# Strong-dephasing limit of the Landau–Zener problem

## 1. Model and result

Two diabatic states $|1\rangle$ and $|2\rangle$ cross at $t=0$. With $\sigma_z=|1\rangle\langle1|-|2\rangle\langle2|$,

$$H(t)=\frac{\hbar}{2}\Big\{[\beta t+\xi(t)]\,\sigma_z+\Omega\,\sigma_x\Big\}.\tag{1}$$

The sweep rate $\beta>0$ and the coupling $\Omega>0$ are constant, and $\xi(t)$ is a real random frequency. All frequencies are angular. Equation (1) has two readings.

- Chirped passage of a two-level atom in a gas, in the rotating-wave approximation. State $|1\rangle$ is the lower level plus one photon and $|2\rangle$ is the upper level. Then $\Omega$ is the Rabi frequency, $\beta t$ the laser detuning and $\hbar\xi$ the collisional shift of the gap.
- A curve crossing with coupling $V$ and slope difference $\Delta F$, traversed at constant velocity $\dot R$. Then $V=\hbar\Omega/2$ and $\hbar\beta=|\dot R\,\Delta F|$.

The adiabaticity parameter is

$$\delta=\frac{\Omega^2}{4\beta}=\frac{V^2}{\hbar|\dot R\,\Delta F|}.$$

The system starts in $|1\rangle$ at $t\to-\infty$. The diabatic survival $P$ is the noise-averaged population of $|1\rangle$ at $t\to+\infty$. For $\xi=0$ the Landau–Zener formula gives $P_{\rm LZ}=e^{-2\pi\delta}$.

**Noise.** It acts through the phase $\chi(t)=\int^t\xi\,dt'$: an increment $d\chi$ multiplies the state by $\exp(-i\sigma_z\,d\chi/2)$. An overbar denotes the noise average. Increments of $\chi$ on disjoint intervals are taken to be independent, with

$$\overline{e^{i[\chi(t+\tau)-\chi(t)]}}=e^{-\gamma\tau},\qquad\tau\ge0.\tag{2}$$

This defines the dephasing rate $\gamma>0$. Two processes satisfy these premises.

- Gaussian white noise, for which the increment has zero mean and variance $2\gamma\tau$.
- Instantaneous collisions at a Poisson rate $\nu$, each adding an independent, symmetrically distributed phase $\theta$. With $m=\overline{\cos\theta}$, the average is $\sum_n e^{-\nu\tau}(\nu\tau m)^n/n!=e^{-\nu(1-m)\tau}$, so $\gamma=\nu(1-m)$.

**Result (Kayanuma).** Put $\epsilon=\beta/\gamma^2$. For $\epsilon\to0$ at fixed $\delta$,

$$P\to P_{\rm K}=\tfrac12\left(1+e^{-4\pi\delta}\right).\tag{3}$$

Both derivations follow the population difference $w=\rho_{11}-\rho_{22}$, where $\rho$ is the density matrix. In terms of it, $P=[1+\bar w(\infty)]/2$.

## 2. Route A: elimination of the coherence

**Averaged equations.** Write $\rho=(1+u\sigma_x+v\sigma_y+w\sigma_z)/2$ and $c=u+iv$. The equation $i\hbar\dot\rho=[H,\rho]$ gives

$$\dot c=i(\beta t+\xi)\,c-i\Omega w,\qquad\dot w=\Omega\,\mathrm{Im}\,c.$$

During a step $dt$ the noise multiplies $c$ by $e^{i\,d\chi}$ and leaves $w$ unchanged. The state at the start of the step depends on earlier increments and is therefore independent of $d\chi$. By (2), the mean coherence acquires the factor $e^{-\gamma\,dt}$. Hence

$$\dot{\bar c}=-(\gamma-i\beta t)\,\bar c-i\Omega\bar w,\qquad\dot{\bar w}=\Omega\,\mathrm{Im}\,\bar c.\tag{4}$$

**Scaling.** Measure the detuning in units of $\gamma$ by $x=\beta t/\gamma$, and put $\bar c=(\Omega/\gamma)\,C$. With a prime for $d/dx$,

$$\epsilon\,C'=-(1-ix)\,C-i\bar w,\qquad\bar w'=4\delta\,\mathrm{Im}\,C.\tag{5}$$

The initial values are $C=0$ and $\bar w=1$ at $x\to-\infty$. The first equation rearranges to $C=-(i\bar w+\epsilon C')/(1-ix)$. Insert this in the second:

$$\bar w'=-\frac{4\delta}{1+x^2}\,\bar w-4\delta\epsilon\,\mathrm{Im}\frac{C'}{1-ix}.\tag{6}$$

**Rate equation.** Drop the last term of (6) for now; its effect is bounded below. For the mean populations $p_{1,2}=(1\pm\bar w)/2$, in the original time variable,

$$\dot p_1=-W(t)\,(p_1-p_2),\qquad W(t)=\frac{\Omega^2}{2}\,\frac{\gamma}{\gamma^2+\beta^2t^2}.\tag{7}$$

The rate $W$ is the same in both directions. It is a Lorentzian in time, of height $\Omega^2/2\gamma$ and half-width $\gamma/\beta$. The dephasing rate cancels from its area:

$$\int_{-\infty}^{\infty}W\,dt=\frac{\pi\Omega^2}{2\beta}=2\pi\delta.\tag{8}$$

Since $p_1+p_2=1$, equation (7) reads $\dot{\bar w}=-2W\bar w$. Thus

$$\bar w(\infty)=\exp\Big(-2\int_{-\infty}^{\infty}W\,dt\Big)=e^{-4\pi\delta},$$

which is (3).

**Bound on the dropped term.** The first equation of (5) integrates to

$$C(x)=-\frac{i}{\epsilon}\int_{-\infty}^{x}\exp\Big[-\frac{x-y}{\epsilon}+\frac{i(x^2-y^2)}{2\epsilon}\Big]\,\bar w(y)\,dy.$$

A difference of two populations obeys $|\bar w|\le1$, so $|C|\le1$. Introduce the integrating factor

$$g(x)=\exp\Big[-4\delta\Big(\frac\pi2-\arctan x\Big)\Big],\qquad g'=\frac{4\delta\,g}{1+x^2}.$$

It rises from $e^{-4\pi\delta}$ at $x\to-\infty$ to 1 at $x\to+\infty$. Multiply (6) by $g$, integrate over all $x$, and integrate the last term by parts. The boundary terms of this partial integration vanish, because $C$ and $g$ are bounded and $1/(1-ix)\to0$. Therefore

$$\bar w(\infty)-e^{-4\pi\delta}=4\delta\epsilon\;\mathrm{Im}\int_{-\infty}^{\infty}C\,\Big(\frac{g}{1-ix}\Big)'dx.$$

The derivative satisfies

$$\Big|\Big(\frac{g}{1-ix}\Big)'\Big|\le\frac{g'}{\sqrt{1+x^2}}+\frac{g}{1+x^2}\le\Big(1+\frac1{4\delta}\Big)g'.$$

Now use $|C|\le1$ and $\int g'\,dx=1-e^{-4\pi\delta}=2(1-P_{\rm K})$:

$$|P-P_{\rm K}|\le\eta\,(1-P_{\rm K}),\qquad\eta=(1+4\delta)\,\epsilon=\frac{\beta+\Omega^2}{\gamma^2}.\tag{9}$$

At fixed $\delta$ the right side vanishes as $\epsilon\to0$. This proves (3).

## 3. Route B: summation of the series in the coupling

**One noise history.** Let the sweep run over $-L\le t\le L$, starting in $|1\rangle$. Write the state as

$$|\psi\rangle=a\,e^{-i\phi/2}|1\rangle+b\,e^{i\phi/2}|2\rangle,\qquad\phi(t)=\tfrac12\beta t^2+\chi(t).$$

The Schrödinger equation becomes

$$\dot a=-\tfrac i2\Omega\,e^{i\phi}\,b,\qquad\dot b=-\tfrac i2\Omega\,e^{-i\phi}\,a.$$

For $w=|a|^2-|b|^2$ it follows that

$$\dot w=2\Omega\,\mathrm{Im}\big(e^{i\phi}a^*b\big),\qquad\frac{d}{dt}(a^*b)=-\tfrac i2\Omega\,e^{-i\phi}\,w.$$

Integrate the second relation from $a^*b=0$ at $t=-L$, insert it in the first, and integrate again:

$$w(t)=1-\Omega^2\int_{-L}^{t}dt_2\int_{-L}^{t_2}dt_1\,\cos[\phi(t_2)-\phi(t_1)]\,w(t_1).\tag{10}$$

Iteration of (10) gives

$$w(L)=\sum_{n=0}^\infty(-\Omega^2)^n\int\limits_{-L<t_1<\dots<t_{2n}<L}\;\prod_{k=1}^n\cos[\phi(t_{2k})-\phi(t_{2k-1})]\;dt_1\cdots dt_{2n}.\tag{11}$$

The $n$th term is at most $(2\Omega L)^{2n}/(2n)!$ in modulus, whatever the noise history. The series may therefore be averaged term by term.

**Average.** The $k$th cosine contains the increment of $\chi$ over the interval $(t_{2k-1},t_{2k})$. These intervals are disjoint, so the average of the product is the product of the averages. Let interval $k$ have midpoint $T_k$ and length $\tau_k$. The sweep contributes the phase $\tfrac12\beta(t_{2k}^2-t_{2k-1}^2)=\beta T_k\tau_k$, and (2) gives

$$\overline{\cos[\phi(t_{2k})-\phi(t_{2k-1})]}=e^{-\gamma\tau_k}\cos(\beta T_k\tau_k).$$

**Scaling.** Put $x_k=\beta T_k/\gamma$, $s_k=\gamma\tau_k$ and $X=\beta L/\gamma$. The change from end points to midpoint and length has unit Jacobian, so $\Omega^2\,dt_{2k-1}\,dt_{2k}=4\delta\,dx_k\,ds_k$. Then

$$\bar w(L)=\sum_{n=0}^\infty(-4\delta)^nJ_n,\qquad J_n=\int_{D_n(\epsilon)}\prod_{k=1}^ne^{-s_k}\cos(x_ks_k)\,dx_k\,ds_k,\tag{12}$$

with $J_0=1$. The region $D_n(\epsilon)$ expresses that the intervals are ordered, do not overlap and lie inside the window:

$$s_k>0,\qquad x_{k+1}-x_k>\tfrac\epsilon2(s_k+s_{k+1}),\qquad x_1>-X+\tfrac\epsilon2s_1,\qquad x_n<X-\tfrac\epsilon2s_n.$$

The integrand does not contain $\epsilon$.

**Strong dephasing.** Let $\epsilon\to0$ at fixed $\delta$ and $X$. The region grows monotonically to $D_n(0)$, in which $-X<x_1<\dots<x_n<X$ and each $s_k$ runs freely from 0 to $\infty$.

The modulus of the integrand is at most $\prod_ke^{-s_k}$, whose integral over $D_n(0)$ is $(2X)^n/n!$. The series (12) is thus majorised by the series of $e^{8\delta X}$. By dominated convergence the limit may be taken inside both the sum and the integrals.

The integrand is symmetric under permutations of the pairs $(x_k,s_k)$. Each of the $n!$ orderings of the $x_k$ therefore contributes equally, and $J_n\to J^n/n!$. The single-interval integral, with $x$ integrated first, is

$$J=\int_0^\infty ds\,e^{-s}\int_{-X}^{X}\cos(xs)\,dx=2\int_0^\infty e^{-s}\,\frac{\sin Xs}{s}\,ds=2\arctan X.$$

**Sum.** The limiting series is exponential:

$$\bar w(L)\to\sum_{n=0}^\infty\frac{(-4\delta J)^n}{n!}=e^{-8\delta\arctan X}.$$

For a sweep of the detuning from $-X\gamma$ to $X\gamma$, the survival in this limit is

$$P_X=\tfrac12\left(1+e^{-8\delta\arctan X}\right).\tag{13}$$

Finally let $X\to\infty$. Then $J\to\pi$ and $P_X\to\tfrac12(1+e^{-4\pi\delta})$, which is (3).

## 4. What each route assumes

**Shared premises.**

1. There are two levels, with no decay and no collisional transfer between them. The noise is diagonal in the diabatic basis.
2. The coupling is constant and the sweep is linear and prescribed.
3. The noise is classical and does not depend on the state of the system. Its phase increments are independent and obey (2). Neither route needs Gaussian statistics.
4. The initial state is $|1\rangle$.

**Differences.**

| | Route A | Route B |
|---|---|---|
| Noise average | taken first, in the equation of motion | taken after solving, in each term of (11) |
| Use of independent increments | separates the next increment from the present state | factorises the average over disjoint intervals |
| Sweep | infinite from the outset | finite window, widened at the end |
| Order of limits | $X\to\infty$, then $\epsilon\to0$ | $\epsilon\to0$, then $X\to\infty$ |
| Control of the limit | the bound (9), for any $\delta$ | dominated convergence at fixed $\delta$ and $X$, with no error estimate |

Route A supplies the sufficient condition $\eta\ll1$, which has two parts.

- $\beta\ll\gamma^2$: the coherence time $1/\gamma$ is short compared with the half-width $\gamma/\beta$ of the rate.
- $\Omega^2\ll\gamma^2$: the peak relaxation rate of the populations, $2W(0)=\Omega^2/\gamma$, is small compared with $\gamma$.

Route B imposes both through its limit, since $\Omega^2/\gamma^2=4\delta\epsilon$ tends to zero with $\epsilon$ at fixed $\delta$. The agreement of the routes shows that the two orders of limits give the same survival.

## 5. Consequences

**Fast sweeps.** Expansion in $\delta$ gives

$$P_{\rm K}=1-2\pi\delta+4\pi^2\delta^2-\dots,\qquad P_{\rm LZ}=1-2\pi\delta+2\pi^2\delta^2-\dots$$

The two agree to first order. This order does not require small $\epsilon$. For $n=1$ the region in (12) is $|x_1|<X-\epsilon s_1/2$, so

$$J_1=2\int_0^{2X/\epsilon}e^{-s}\,\frac{\sin(Xs-\epsilon s^2/2)}{s}\,ds.$$

Expand the sine and let $X\to\infty$. The part with $\sin Xs$ tends to $\pi$ by Dirichlet's integral, and the part with $\cos Xs$ tends to zero by the Riemann–Lebesgue lemma. The first-order term of $P$ is therefore $-2\pi\delta$ for every $\gamma>0$.

**Slow sweeps.** For $\delta\to\infty$, $P_{\rm LZ}\to0$ while $P_{\rm K}\to1/2$. At any $\delta$,

$$P_{\rm K}-P_{\rm LZ}=\tfrac12\left(1-e^{-2\pi\delta}\right)^2\ge0,$$

so strong dephasing lowers the transfer. By (9), the transferred population obeys $1-P\le(1+\eta)/2$.

The plot below shows $P_{\rm LZ}$, the strong-dephasing limit $P_{\rm K}$ and the finite-window result (13) for $X=$ 5 as functions of $\delta$. The curves for $P_{\rm LZ}$ and $P_{\rm K}$ run together for fast sweeps and separate as $\delta$ grows: $P_{\rm LZ}$ falls to zero, while $P_{\rm K}$ levels off at $1/2$, where the two states are equally populated. The finite window leaves $P_X$ slightly above $P_{\rm K}$, with the same limit for slow sweeps.

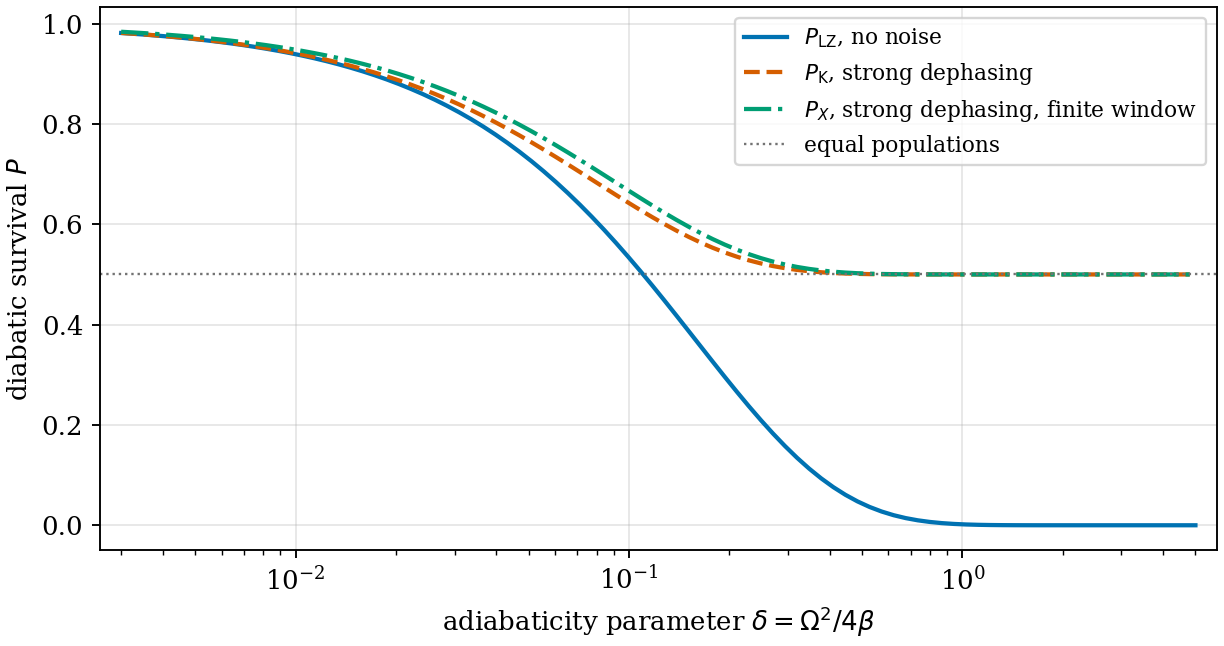

**Model numbers.** Take a model two-level atom driven by a chirped laser. Assume $\Omega=$ 0.5 ns$^{-1}$ and a collisional dephasing rate $\gamma=$ 10 ns$^{-1}$. The table gives the model's values for four chirp rates; the last column is the bound (9).

| $\beta$ (ns$^{-2}$) | $\delta$ | $\gamma/\beta$ (ns) | $P_{\rm LZ}$ | $P_{\rm K}$ | $\eta(1-P_{\rm K})$ |
|---|---|---|---|---|---|
| 2 | 0.03125 | 5 | 0.822 | 0.8376 | 0.0037 |
| 0.5 | 0.1250 | 20 | 0.456 | 0.6039 | 0.0030 |
| 0.1 | 0.6250 | 100 | 0.0197 | 0.5002 | 0.0017 |
| 0.02 | 3.125 | 500 | 2.97 × 10⁻⁹ | 0.5000 | 0.0014 |

For the second row, a numerical solution of the full equations (5) gives $P=$ 0.6038, within the bound. A sweep restricted to $X=$ 5 covers the fraction $(2/\pi)\arctan X=$ 0.874 of the area (8). For the same row, (13) then gives $P_X=$ 0.6266, which exceeds $P_{\rm K}$.